\section*{Hydroxyl floor after irreversible pair condensation}

\subsection*{Premises and scales}
I model silanol rows on stepped SiO$_2$. Every site starts hydroxylated. Each neighbouring pair condenses independently at rate $k$, which removes both hydroxyls; nothing migrates or rehydroxylates. With site spacing $a$, row spacing $b$ and row length $N$ sites, the dimensionless groups are $\tau=kt$, $N$ and the coordination $z$. The surviving fraction $\theta$ depends on these alone, and the areal density is $\theta/(ab)$.

For an infinite Bethe lattice, let $P_n$ be the probability that a connected cluster of $n$ sites is intact. It has $n-1$ internal bonds and $nz-2n+2$ outward bonds, so
\begin{equation}
\frac{dP_n}{d\tau}=-(n-1)P_n-(nz-2n+2)P_{n+1}.
\end{equation}
I insert $P_n=\theta q^{n-1}$, with $\theta(0)=q(0)=1$. Every $n$ then gives the same two equations,
\begin{equation}
\theta'=-zq\theta,\qquad q'=-q-(z-2)q^2,
\end{equation}
whose solution is
\begin{equation}
\theta=\left[z-1-(z-2)e^{-\tau}\right]^{-z/(z-2)}.
\end{equation}
As $\tau\to\infty$, $q\to0$: no intact pairs remain, and the isolated fraction is
\begin{equation}
\theta_\infty=(z-1)^{-z/(z-2)},\qquad \lim_{z\to2}\theta_\infty=e^{-2}.
\end{equation}
On the chain this is 0.135.

\subsection*{Time}
Expanding at both ends gives
\begin{align}
\theta&=1-z\tau+z\left(z-\tfrac12\right)\tau^2+\dots &&(\tau\to0),\\
\theta&=\theta_\infty\left[1+\frac{z}{z-1}e^{-\tau}+\dots\right] &&(\tau\to\infty).
\end{align}
The initial tangent meets the floor at $\tau_*=(1-\theta_\infty)/z$. For $z=2$, $\tau_*=$ 0.432.

\subsection*{Coordination}
I continue $z$ to real values. With $\delta=z-2$, the linear terms in $\ln\theta_\infty$ cancel:
\begin{equation}
\theta_\infty=e^{-2}\left(1-\frac{\delta^2}{6}+\dots\right)\quad(\delta\to0).
\end{equation}
At large $z$,
\begin{equation}
\theta_\infty=\frac1z\left[1-\frac{2\ln z-1}{z}+\dots\right].
\end{equation}
The leading forms cross at $z=e^2=$ 7.39. The floor is positive for every finite $z\ge2$.

How does the floor pass from the chain value to the $1/z$ decay as the coordination grows? The plot shows $\theta_\infty$ for the infinite Bethe lattice at $\tau\to\infty$, with $z$ continued to real values, against the two leading forms. The full result bends gradually from one to the other and stays below both: where they cross, it is 0.0786, against their common value of 0.135.

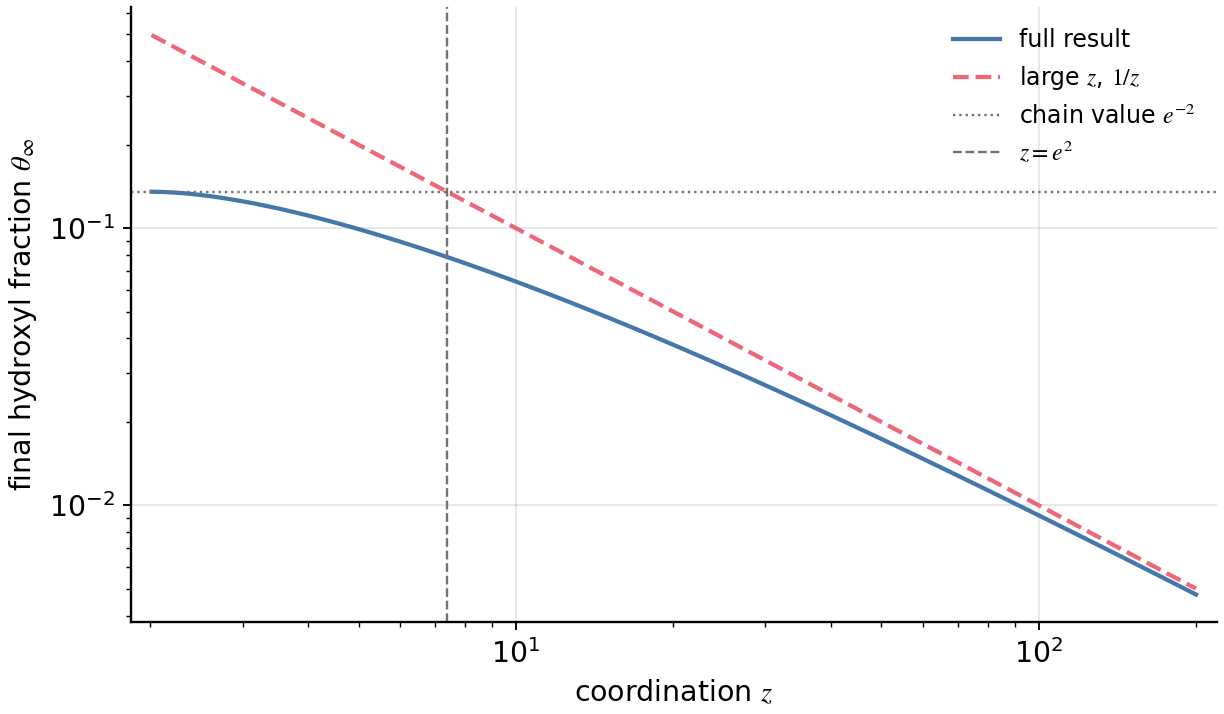

\subsection*{Row length}
Steps end the rows. Let $R_N$ be the mean final number of hydroxyls on an open row. The first reaction picks one of $N-1$ pairs and leaves two independent rows, so
\begin{equation}
(N-1)R_N=2\sum_{i=0}^{N-2}R_i,\qquad R_0=0,\quad R_1=1.
\end{equation}
The generating function $G(x)=\sum_N R_Nx^N$ obeys $xG'-G=2x^2G/(1-x)$. Hence $G=xe^{-2x}/(1-x)^2$ and
\begin{equation}
R_N=\sum_{j=0}^{N-1}\frac{(-2)^j}{j!}(N-j).
\end{equation}
Short rows give $R_1=1$, $R_2=0$, $R_3=1$. For long rows, extending the sum to infinity gives
\begin{equation}
\frac{R_N}{N}\simeq e^{-2}\left(1+\frac2N\right).
\end{equation}
The end term equals the bulk term at $N=2$. A two-site row empties completely; for $N\ge3$ the recursion contains $R_1$, so $R_N>0$.

\subsection*{Numbers for the rows}
I assume $k=$ 0.01 s$^{-1}$, $a=$ 0.5 nm, $b=$ 0.5 nm and $N=$ 20.

\begin{itemize}
\item In the infinite-row model, the time crossover is 43.2 s. After 300 s, $\theta=$ 0.150.
\item There $\theta/\theta_\infty=\exp(2e^{-\tau})$, so a relative excess $\eta$ remains at $t_\eta=k^{-1}\ln[2/\ln(1+\eta)]$. For $\eta=$ 1\%, $t_\eta=$ 530 s.
\item With the end correction, the final fraction is 0.149, or 0.595 hydroxyls per nm$^2$.
\end{itemize}

Under these premises, longer annealing approaches the floor but does not lower it: pair removal alone cannot empty this non-growth surface on average.